\section*{Two-level rate equations, $T_1$ and saturation}

A set of $N$ identical spins $1/2$ exchanges energy with a lattice at temperature $T$ and can be driven at resonance. Let $n$ be the population of the lower level minus that of the upper level. This page derives three results:
\begin{itemize}
\item without the drive, $n$ relaxes to $n_0=N\tanh(\hbar\omega_0/2k_{\mathrm B}T)$ at the rate $1/T_1=W_\uparrow+W_\downarrow$;
\item with an induced rate $P$, the steady value is $n_0/(1+2PT_1)$;
\item the driven system approaches that value at the rate $1/T_1+2P$.
\end{itemize}

\subsection*{Premises and conventions}

\begin{enumerate}
\item Each spin has a lower level $|-\rangle$ and an upper level $|+\rangle$, separated by the energy $\hbar\omega_0>0$. The labels refer to energy. The populations are $N_-$ and $N_+$, with $N=N_-+N_+$ constant and $n=N_--N_+$.
\item The lattice has a dense spectrum and stays in thermal equilibrium at $T$. Its coupling to each spin is weak enough for Fermi's golden rule, and each spin couples to it independently.
\item The drive is a classical oscillating field, also treated by the golden rule. Its induced rate is the same for every spin and constant while the drive is on.
\item Coherences between the two levels decay fast compared with the changes of the populations, so the populations obey closed rate equations. The lattice and drive rates add, and the drive leaves the lattice rates unchanged.
\end{enumerate}

All rates are probabilities per unit time for one spin. $W_\uparrow$ and $W_\downarrow$ are the lattice rates for $|-\rangle\to|+\rangle$ and $|+\rangle\to|-\rangle$.

\subsection*{Step 1: the ratio of the lattice rates}

Let $f$ and $f'$ label lattice states with energies $E_f$ and $E_{f'}$, and let $H_{\mathrm{SL}}$ be the spin--lattice coupling. When the spin drops to its lower level, the lattice takes up $\hbar\omega_0$. The golden rule gives
\begin{equation}
\Gamma(+,f\to-,f')=\frac{2\pi}{\hbar}\,
\bigl|\langle -,f'|H_{\mathrm{SL}}|+,f\rangle\bigr|^2\,
\delta(E_{f'}-E_f-\hbar\omega_0).
\end{equation}
The reverse process has the same rate, $\Gamma(-,f'\to+,f)=\Gamma(+,f\to-,f')$, because $H_{\mathrm{SL}}$ is Hermitian and the delta function is even. The rates for one spin follow by averaging over the initial lattice states, whose thermal probabilities are $p_f\propto e^{-E_f/k_{\mathrm B}T}$:
\begin{equation}
W_\downarrow=\sum_{f,f'}p_f\,\Gamma(+,f\to-,f'),\qquad
W_\uparrow=\sum_{f,f'}p_{f'}\,\Gamma(+,f\to-,f').
\end{equation}
The delta function selects pairs with $E_{f'}=E_f+\hbar\omega_0$. For each such pair $p_{f'}=p_f\,e^{-\hbar\omega_0/k_{\mathrm B}T}$. The exponential is common to all terms and comes out of the sum:
\begin{equation}
\frac{W_\uparrow}{W_\downarrow}=e^{-\hbar\omega_0/k_{\mathrm B}T}.
\label{eq:db}
\end{equation}
The two rates differ because the lattice states that can give up $\hbar\omega_0$ are less populated than their partners that can receive it.

\subsection*{Step 2: relaxation without a drive}

The lower level loses spins at the rate $W_\uparrow N_-$ and gains them at the rate $W_\downarrow N_+$. The upper level does the opposite:
\begin{equation}
\frac{dN_-}{dt}=-W_\uparrow N_-+W_\downarrow N_+,\qquad
\frac{dN_+}{dt}=W_\uparrow N_--W_\downarrow N_+.
\end{equation}
Subtracting the second equation from the first gives
\begin{equation}
\frac{dn}{dt}=-2W_\uparrow N_-+2W_\downarrow N_+.
\end{equation}
The factor 2 appears because one transition removes a spin from one level and adds it to the other, which changes $n$ by 2. Now insert $N_-=(N+n)/2$ and $N_+=(N-n)/2$:
\begin{equation}
\frac{dn}{dt}=N(W_\downarrow-W_\uparrow)-n(W_\downarrow+W_\uparrow).
\label{eq:ndot}
\end{equation}
With the definitions
\begin{equation}
\frac{1}{T_1}=W_\uparrow+W_\downarrow,\qquad
n_0=N\,\frac{W_\downarrow-W_\uparrow}{W_\downarrow+W_\uparrow},
\label{eq:t1}
\end{equation}
equation \eqref{eq:ndot} becomes
\begin{equation}
\frac{dn}{dt}=\frac{n_0-n}{T_1}.
\label{eq:relax}
\end{equation}
Thus $n_0$ is the stationary value and $T_1$ is the time constant of the approach to it. Dividing the numerator and denominator of $n_0$ by $W_\downarrow$ and using \eqref{eq:db} gives
\begin{equation}
n_0=N\,\frac{1-e^{-\hbar\omega_0/k_{\mathrm B}T}}{1+e^{-\hbar\omega_0/k_{\mathrm B}T}}
=N\tanh\frac{\hbar\omega_0}{2k_{\mathrm B}T}.
\label{eq:n0}
\end{equation}
The last form follows on multiplying numerator and denominator by $e^{\hbar\omega_0/2k_{\mathrm B}T}$. It is the Boltzmann population difference at the lattice temperature.

Equations \eqref{eq:t1} can also be solved for the separate rates:
\begin{equation}
W_\downarrow=\frac{1}{2T_1}\left(1+\frac{n_0}{N}\right),\qquad
W_\uparrow=\frac{1}{2T_1}\left(1-\frac{n_0}{N}\right).
\label{eq:w}
\end{equation}

\subsection*{Step 3: adding the drive}

Write the drive as $V\cos\omega t=\tfrac12V(e^{-i\omega t}+e^{i\omega t})$, with $V$ Hermitian and $\omega$ near $\omega_0$. The first exponential induces absorption and the second induces emission. Their golden-rule rates contain $|\langle+|V|-\rangle|^2$ and $|\langle-|V|+\rangle|^2$, which are equal, and the same resonance condition. Both directions therefore have one common rate $P$.

The total upward rate is $W_\uparrow+P$ and the total downward rate is $W_\downarrow+P$. In \eqref{eq:ndot} the difference of the rates is unchanged, while their sum grows by $2P$. Hence
\begin{equation}
\frac{dn}{dt}=\frac{n_0-n}{T_1}-2Pn.
\label{eq:driven}
\end{equation}
The drive by itself pulls $n$ towards zero, and the lattice pulls it towards $n_0$.

\subsection*{Step 4: steady state and approach}

Setting $dn/dt=0$ in \eqref{eq:driven} gives $n_0=n(1+2PT_1)$, so the steady value is
\begin{equation}
n_{\mathrm{ss}}=\frac{n_0}{1+2PT_1}.
\label{eq:ss}
\end{equation}
The product $2PT_1$ is the saturation parameter. When $P=1/(2T_1)$, the population difference is half its equilibrium value.

For the time dependence, collect the terms in $n$ and define the total rate
\begin{equation}
R=\frac{1}{T_1}+2P.
\label{eq:R}
\end{equation}
Since $n_0/T_1=Rn_{\mathrm{ss}}$, equation \eqref{eq:driven} reads
\begin{equation}
\frac{d}{dt}(n-n_{\mathrm{ss}})=-R\,(n-n_{\mathrm{ss}}).
\end{equation}
Its solution for the initial value $n(0)$ is
\begin{equation}
n(t)=n_{\mathrm{ss}}+\bigl[n(0)-n_{\mathrm{ss}}\bigr]e^{-Rt}.
\label{eq:sol}
\end{equation}
The drive shortens the time constant from $T_1$ to $1/R=T_1/(1+2PT_1)$. This is the same factor by which it lowers the population difference.

Two consequences follow. First, if the drive is switched off at $t=0$ after the steady state has been reached, \eqref{eq:sol} with $P=0$ and $n(0)=n_{\mathrm{ss}}$ gives the recovery
\begin{equation}
n(t)=n_0-(n_0-n_{\mathrm{ss}})\,e^{-t/T_1}.
\label{eq:rec}
\end{equation}
Its time constant is $T_1$, whatever the preceding value of $P$. Second, the ratio $r=n_{\mathrm{ss}}/n_0$ and the driven rate $R$ together fix both parameters of the model. Equations \eqref{eq:ss} and \eqref{eq:R} give $rR=1/T_1$, and subtracting this from $R$ leaves $2P$:
\begin{equation}
\frac{1}{T_1}=rR,\qquad P=\frac{R(1-r)}{2}.
\end{equation}

\subsection*{Step 5: energy flow and spin temperature}

With the zero of energy midway between the levels, the spin energy is $E=\tfrac12\hbar\omega_0(N_+-N_-)=-\tfrac12\hbar\omega_0n$. Inserting \eqref{eq:driven} yields
\begin{equation}
\frac{dE}{dt}=\hbar\omega_0Pn-\hbar\omega_0\,\frac{n_0-n}{2T_1}.
\end{equation}
The first term is the power absorbed from the drive. The second is the power passed to the lattice. They balance in the steady state, where the absorbed power is
\begin{equation}
Q=\hbar\omega_0Pn_{\mathrm{ss}}=\frac{\hbar\omega_0n_0P}{1+2PT_1},\qquad
\lim_{P\to\infty}Q=\frac{\hbar\omega_0n_0}{2T_1}.
\label{eq:Q}
\end{equation}
Within the rate equations, a stronger drive thus raises the absorbed power towards a ceiling set by $T_1$, while $n_{\mathrm{ss}}$ tends to zero.

The steady populations can be expressed by a spin temperature $T_{\mathrm s}$, defined by $N_+/N_-=e^{-\hbar\omega_0/k_{\mathrm B}T_{\mathrm s}}$. The algebra of \eqref{eq:n0} then gives $n_{\mathrm{ss}}/N=\tanh(\hbar\omega_0/2k_{\mathrm B}T_{\mathrm s})$, or
\begin{equation}
T_{\mathrm s}=\frac{\hbar\omega_0}{2k_{\mathrm B}\,\operatorname{artanh}(n_{\mathrm{ss}}/N)}.
\label{eq:Ts}
\end{equation}
For $P>0$ we have $0<n_{\mathrm{ss}}<n_0$, and therefore $T_{\mathrm s}>T$.

\subsection*{Numerical illustration: a model of E$'$ centres in silica}

Represent E$'$ centres in a silica film by identical two-level spins that satisfy the premises above. The X-band frequency is $\omega_0/2\pi=$ 9.5 GHz and the lattice temperature is 77 K. The model takes three assumed parameters: the number of centres $N=$ 2 × 10¹³, the relaxation time $T_1=$ 1 ms, and the induced rate $P=$ 2000 s$^{-1}$. The results belong to this model.

\paragraph{Equilibrium.} The ratio of level splitting to thermal energy is $\hbar\omega_0/k_{\mathrm B}T=$ 0.00592. Equation \eqref{eq:n0} gives the fractional population difference $n_0/N=$ 0.00296, so $n_0=$ 5.92 × 10¹⁰. From \eqref{eq:w}, the lattice rates are $W_\downarrow=$ 501.48 s$^{-1}$ and $W_\uparrow=$ 498.52 s$^{-1}$. Their sum is $1/T_1$, and their small difference sustains $n_0$.

\paragraph{Steady state under the drive.} The saturation parameter is $2PT_1=$ 4, which gives $n_{\mathrm{ss}}/n_0=$ 0.200. The corresponding spin temperature from \eqref{eq:Ts} is 385 K. The absorbed power from \eqref{eq:Q} is 1.49 × 10⁻¹⁰ W, a fraction 0.800 of its limit for large $P$.

\paragraph{Approach and recovery.} The driven rate is $R=$ 5000 s$^{-1}$, with time constant $1/R=$ 0.200 ms. Starting from equilibrium, \eqref{eq:sol} gives $n/n_0=$ 0.685 after 0.1 ms of driving. If the drive is instead kept on until the steady state is reached and then switched off, \eqref{eq:rec} gives $n/n_0=$ 0.706 after 1 ms of recovery.

The approach to saturation under the drive is faster than the recovery after it, as the plot of $n/n_0$ against the time since switching shows for $T_1=$ 1 ms and $P=$ 2000 s$^{-1}$. The driven curve starts from equilibrium and the recovery curve from the steady state. After 1 ms the first has almost reached $n_{\mathrm{ss}}/n_0$, while the second is still well below 1.

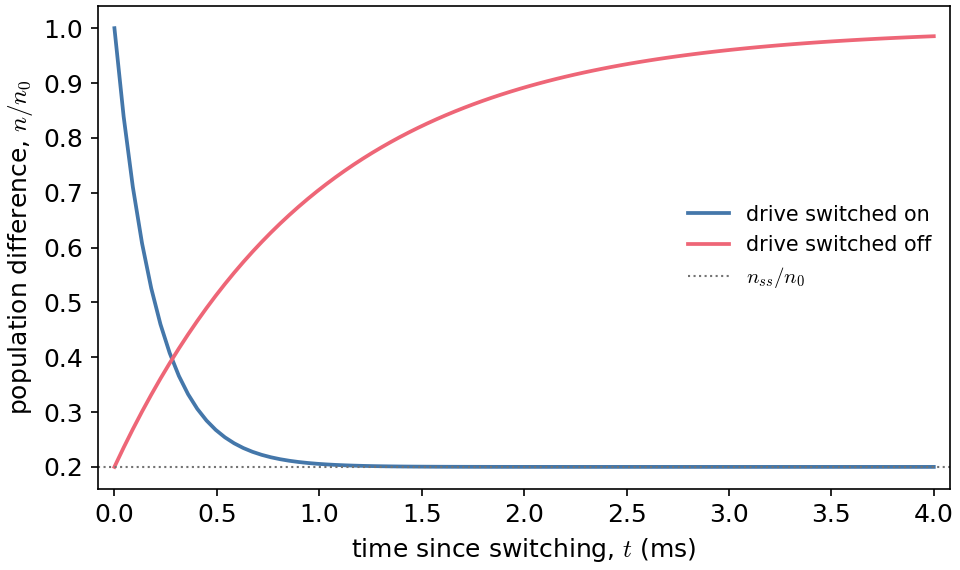

